\section{Levelling rate of a rippled anode under ohmic and charge-transfer control}

In the model below, ripples on a dissolving copper anode decay because raised parts of the surface carry more current than recessed parts. The electrolyte and the anode reaction act in series on this current difference. The derivation below gives the resulting decay rate of a ripple of wavenumber $k$.

\subsection{Premises and conventions}

\begin{enumerate}
\item The electrolyte has uniform conductivity $\sigma$ and is electrically neutral. Its composition is uniform, so that the current density is $\mathbf{i}=-\sigma\nabla\phi$, with $\phi$ the electrolyte potential.
\item The potential adjusts to the momentary shape of the anode, and the charging current of the interface is left out.
\item The electrolyte next to the flat cathode is an equipotential, which is chosen as $\phi=0$. The metal of the anode is an equipotential at the fixed value $U$.
\item The potential drop from the anode metal to the adjacent electrolyte is a smooth function $\eta(i)$ of the local normal current density $i$ alone. Anodic current, which flows from metal to electrolyte, counts as positive. The differential area resistance at the mean current density $i_0>0$ is
\begin{equation}
R_p=\left.\frac{d\eta}{di}\right|_{i_0}\geq 0 .
\label{eq:rp}
\end{equation}
\item The whole anode surface is copper. Dissolution is the sole removal process, and each unit of charge removes the same volume $\Omega$ of metal.
\item The cathode follows the mean anode surface, so that the mean gap $L$ stays constant.
\item The ripple amplitude $a$ satisfies $k|a|\ll1$ and $|a|/L\ll1$. Terms of second order in $a$ are dropped.
\end{enumerate}

The coordinate $z$ is measured from the mean anode surface towards the cathode. The anode surface lies at
\begin{equation}
z=h(x,t)=a(t)\cos kx ,
\label{eq:surface}
\end{equation}
the cathode lies at $z=L$, and the electrolyte fills the space between them. For $a>0$ the crests at $\cos kx=1$ are the points closest to the cathode.

\subsection{The flat anode}

Conservation of charge, $\nabla\cdot\mathbf{i}=0$, together with Ohm's law gives Laplace's equation
\begin{equation}
\nabla^2\phi=0 .
\label{eq:laplace}
\end{equation}
For $a=0$ the potential depends on $z$ alone. The solution that vanishes at the cathode and carries the current density $i_0$ in the direction of $+z$ is
\begin{equation}
\phi_0(z)=\frac{i_0}{\sigma}(L-z).
\label{eq:phi0}
\end{equation}
The kinetic condition $U-\phi_0(0)=\eta(i_0)$ then fixes $i_0$ through
\begin{equation}
U=\eta(i_0)+\frac{i_0L}{\sigma}.
\label{eq:voltage}
\end{equation}
The mean surface recedes into the metal at the speed
\begin{equation}
v=\Omega i_0 .
\label{eq:v}
\end{equation}

\subsection{Potential above a ripple}

Write $\phi=\phi_0+\phi_1$, with $\phi_1$ of first order in $a$. Since (\ref{eq:laplace}) is linear, $\phi_1$ also obeys Laplace's equation, and it vanishes at $z=L$. A term $f(z)\cos kx$ requires $f''=k^2f$ and $f(L)=0$, hence
\begin{equation}
\phi_1(x,z)=B\,\frac{\sinh k(L-z)}{\sinh kL}\cos kx ,
\label{eq:phi1}
\end{equation}
where $B$ is the amplitude of the perturbation at $z=0$. It remains to find $B$ from the conditions at the anode.

The unit normal that points from the metal into the electrolyte is
\begin{equation}
\mathbf{n}=\frac{(-h_x,\,1)}{\sqrt{1+h_x^2}},
\label{eq:normal}
\end{equation}
where the subscript denotes a derivative. The normal current density at the surface is therefore
\begin{equation}
i=-\sigma\,\mathbf{n}\cdot\nabla\phi
=-\sigma\,\frac{\phi_z-h_x\phi_x}{\sqrt{1+h_x^2}}\bigg|_{z=h}.
\label{eq:normalcurrent}
\end{equation}
Three facts reduce this to first order. The square root differs from one by a term of second order. The product $h_x\phi_x$ is of second order, because $\phi_0$ does not depend on $x$. The derivative $\phi_0'=-i_0/\sigma$ is constant, so moving the point of evaluation from $z=0$ to $z=h$ does not change it. What remains is
\begin{equation}
i=i_0+i_1\cos kx,\qquad i_1=\sigma C B,\qquad C=k\coth kL ,
\label{eq:i1}
\end{equation}
where $\partial_z\phi_1=-CB\cos kx$ at $z=0$ has been used.

\subsection{The kinetic condition}

The potential itself does change when the point of evaluation moves to the true surface. To first order,
\begin{equation}
\phi(x,h)=\phi_0(0)+\left(B-\frac{i_0a}{\sigma}\right)\cos kx .
\label{eq:surfacepotential}
\end{equation}
The second term in the bracket expresses that a crest reaches into electrolyte of lower potential. The kinetic condition $U-\phi(x,h)=\eta(i)$ is expanded about $i_0$ with the help of (\ref{eq:rp}). Its terms of zeroth order reproduce (\ref{eq:voltage}), and its terms of first order give
\begin{equation}
\frac{i_0a}{\sigma}-B=R_p i_1 .
\label{eq:kinetic}
\end{equation}
Thus the potential difference $i_0a/\sigma$ offered by the ripple is shared between the electrolyte, which takes $B$, and the anode reaction, which takes $R_pi_1$. Insertion of $i_1=\sigma CB$ yields
\begin{equation}
B=\frac{i_0a}{\sigma}\,\frac{1}{1+\sigma R_pC},
\qquad
i_1=i_0a\,\frac{C}{1+\sigma R_pC}.
\label{eq:solution}
\end{equation}
Since $i_1$ has the sign of $a$, crests carry more current than troughs.

No other harmonic is present at first order. A term $f_q(z)\cos qx$ or $f_q(z)\sin qx$ that is not driven by the surface shape would have to satisfy $f_q(0)=\sigma R_pf_q'(0)$. With $f_q(L)=0$, Laplace's equation gives $f_q'(0)=-q\coth(qL)\,f_q(0)$ for $q>0$ and $f_0'(0)=-f_0(0)/L$ for $q=0$. The two requirements combine to
\begin{equation}
\left(1+\sigma R_p\,q\coth qL\right)f_q(0)=0,\qquad
\left(1+\frac{\sigma R_p}{L}\right)f_0(0)=0 .
\label{eq:unique}
\end{equation}
Both brackets are positive for $R_p\geq0$, so $f_q(0)=0$, and the term vanishes throughout the gap.

The first-order treatment is consistent. The inequality $\coth y\leq1+1/y$ for $y>0$ gives $C\leq k+1/L$, and (\ref{eq:solution}) then gives $|i_1|/i_0\leq k|a|+|a|/L$. The relative current modulation is small whenever the last premise holds.

\subsection{Decay of the ripple}

The surface moves along its normal with velocity $-\Omega i$. Its height in a fixed frame therefore changes at the rate $-\Omega i\sqrt{1+h_x^2}$. The mean surface moves at $-v$, and subtraction of this motion leaves, to first order,
\begin{equation}
\frac{\partial h}{\partial t}=-\Omega i_1\cos kx .
\label{eq:kinematic}
\end{equation}
With (\ref{eq:surface}), (\ref{eq:v}) and (\ref{eq:solution}) this becomes $da/dt=-\Gamma a$, where
\begin{equation}
\boxed{\;\Gamma(k)=\frac{v\,k\coth kL}{1+\sigma R_p\,k\coth kL}\;}
\label{eq:rate}
\end{equation}
is the levelling rate. The premises keep $v$, $L$, $\sigma$ and $R_p$ constant in time, so the amplitude decays as $a(t)=a(0)e^{-\Gamma t}$.

The removed depth $d=vt$ can replace the time. Division of numerator and denominator in (\ref{eq:rate}) by $k\coth kL$ gives
\begin{equation}
a(d)=a(0)\,e^{-d/D},\qquad
D(k)=\frac{v}{\Gamma}=\sigma R_p+\frac{\tanh kL}{k}.
\label{eq:depth}
\end{equation}
The levelling depth $D$ is the depth of metal that must be removed to reduce the ripple by a factor $e$. It is the sum of a kinetic length $\sigma R_p$, which does not depend on the wavelength, and an ohmic length set by the wavelength and the gap.

\subsection{Limits and the two regimes}

Differentiation of (\ref{eq:depth}) gives
\begin{equation}
\frac{dD}{dk}=\frac{2kL-\sinh 2kL}{2k^2\cosh^2 kL}<0 ,
\label{eq:monotone}
\end{equation}
because $\sinh y>y$ for $y>0$. Hence $\Gamma$ rises steadily with $k$. For $R_p>0$ it runs between the limits
\begin{equation}
\lim_{k\to0}\Gamma=\frac{v}{L+\sigma R_p},\qquad
\lim_{k\to\infty}\Gamma=\frac{v}{\sigma R_p}.
\label{eq:limits}
\end{equation}

The long-wave limit follows independently from a one-dimensional argument. If the current flows straight across a local gap $L-h$, then $U=\eta(i)+i(L-h)/\sigma$. Differentiation with respect to $h$ at fixed $U$ gives $di/dh=i_0/(L+\sigma R_p)$ at $h=0$, and multiplication by $\Omega$ reproduces the first limit.

The ratio of the two potential shares in (\ref{eq:kinetic}) is
\begin{equation}
W=\frac{R_pi_1}{B}=\sigma R_p\,k\coth kL .
\label{eq:wagner}
\end{equation}
It separates two regimes.

\emph{Ohmic control}, $W\ll1$. The electrolyte takes nearly the whole potential difference, and $\Gamma\simeq v\,k\coth kL$. If also $kL\gg1$, the rate is $vk$, and short ripples decay faster than long ones.

\emph{Charge-transfer control}, $W\gg1$. The anode reaction takes nearly the whole potential difference, and $\Gamma\simeq v/(\sigma R_p)$. The relative shortfall from this saturated rate is
\begin{equation}
1-\frac{\Gamma\,\sigma R_p}{v}=\frac{1}{1+W}<\frac{1}{\sigma R_pk}=\frac{\lambda}{2\pi\sigma R_p},
\label{eq:shortfall}
\end{equation}
where $\lambda=2\pi/k$ and $\coth kL>1$ has been used. A wavelength far below $\sigma R_p$ therefore suffices for charge-transfer control, whatever the gap.

\subsection{Periodic profiles}

Let the surface above a line array of pitch $\lambda$ be a finite sum of harmonics with wavenumbers $k_n=2\pi n/\lambda$, $n\geq1$, and let the total height and slope be small. The first-order equations are linear and unchanged by a shift along $x$, so each harmonic decays by its own factor $e^{-d/D(k_n)}$. By (\ref{eq:monotone}), $\sigma R_p<D(k_n)\leq D(k_1)$. The ratio of the smallest to the largest of these factors thus differs from one by less than
\begin{equation}
d\left[\frac{1}{\sigma R_p}-\frac{1}{D(k_1)}\right]
=\frac{d\,\tanh k_1L}{k_1\sigma R_pD(k_1)}
<\frac{d\,\lambda}{2\pi(\sigma R_p)^2}.
\label{eq:shape}
\end{equation}
When the right-hand side is small, all harmonics shrink by nearly the same factor. The profile then keeps its shape while its height decreases.

\subsection{Numerical illustration: submicrometre copper lines}

Consider a continuous copper film above a line array, with a sinusoidal ripple of wavelength 500~nm and initial amplitude 5~nm. The gap is 2~mm, the mean recession speed is 3~nm/s, and a depth of 500~nm is removed while the surface remains copper throughout. The electrolyte conductivity is assumed to be 10~S/m, and the differential area resistance is assumed to be 5~$\Omega\,$cm$^2$. The results are those of this model.

The largest slope of the initial surface is $ka(0)=$ 0.0628, in keeping with the small-slope premise. The kinetic length is
\begin{equation}
\sigma R_p=\mbox{5 mm},
\label{eq:number1}
\end{equation}
which exceeds the wavelength by more than a factor of a thousand. The ripple is therefore under charge-transfer control. By (\ref{eq:shortfall}), its levelling rate lies 15.9 parts per million below the saturated value $v/(\sigma R_p)$.

Equation (\ref{eq:depth}) gives a levelling depth of 5.00~mm and a decay time
\begin{equation}
\frac{1}{\Gamma}=\frac{D}{v}=\mbox{1.67 \times 10^{6} s}.
\label{eq:number2}
\end{equation}
Removal of the stated depth takes 167~s and lowers the ripple amplitude by
\begin{equation}
1-e^{-d/D}=\mbox{0.0100 percent}.
\label{eq:number3}
\end{equation}

With $R_p=0$ and all other data unchanged, the same removal would leave 0.187 percent of the initial amplitude. The difference between the two outcomes comes entirely from the anode reaction. In the model with the assumed area resistance, the copper recedes almost uniformly and the submicrometre ripple is carried down with it.

Without the anode reaction, the levelling depth $D$ falls in proportion to the wavelength for ripples much shorter than the gap, whereas a finite area resistance holds it at the plateau $\sigma R_p$. The smaller $R_p$ is, the shorter the wavelength at which this plateau is reached. The curves show $D$ against $\lambda$ for three values of $R_p$, with the conductivity fixed at 10~S/m and the gap at 2~mm, and the vertical line marks the ripple of the example.

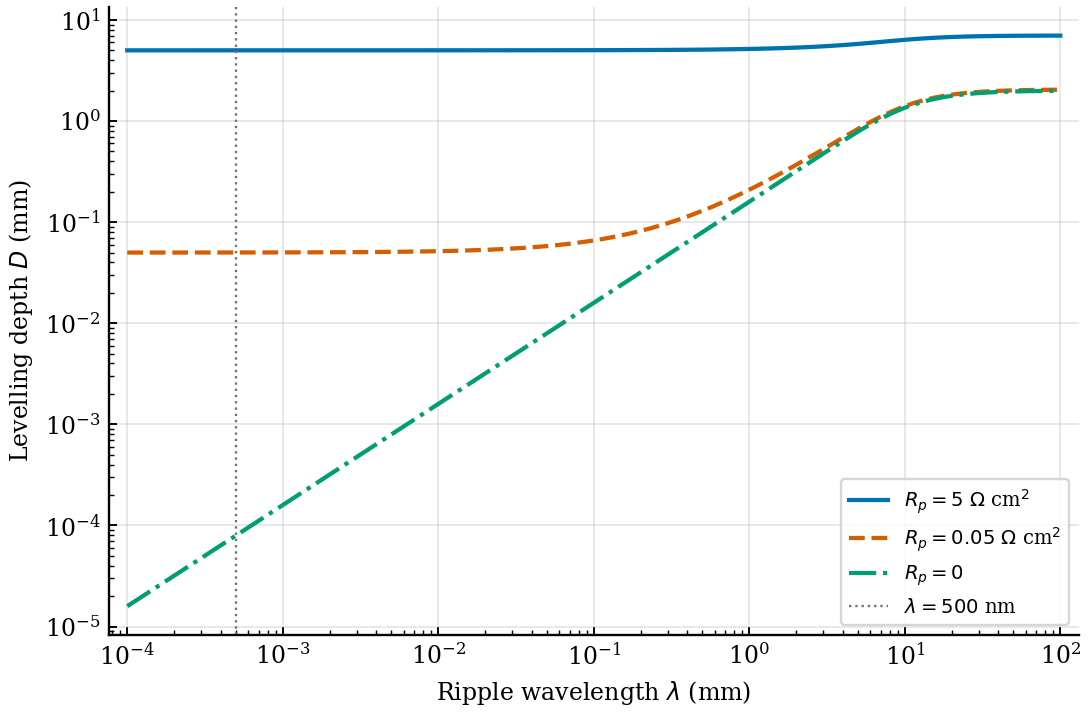

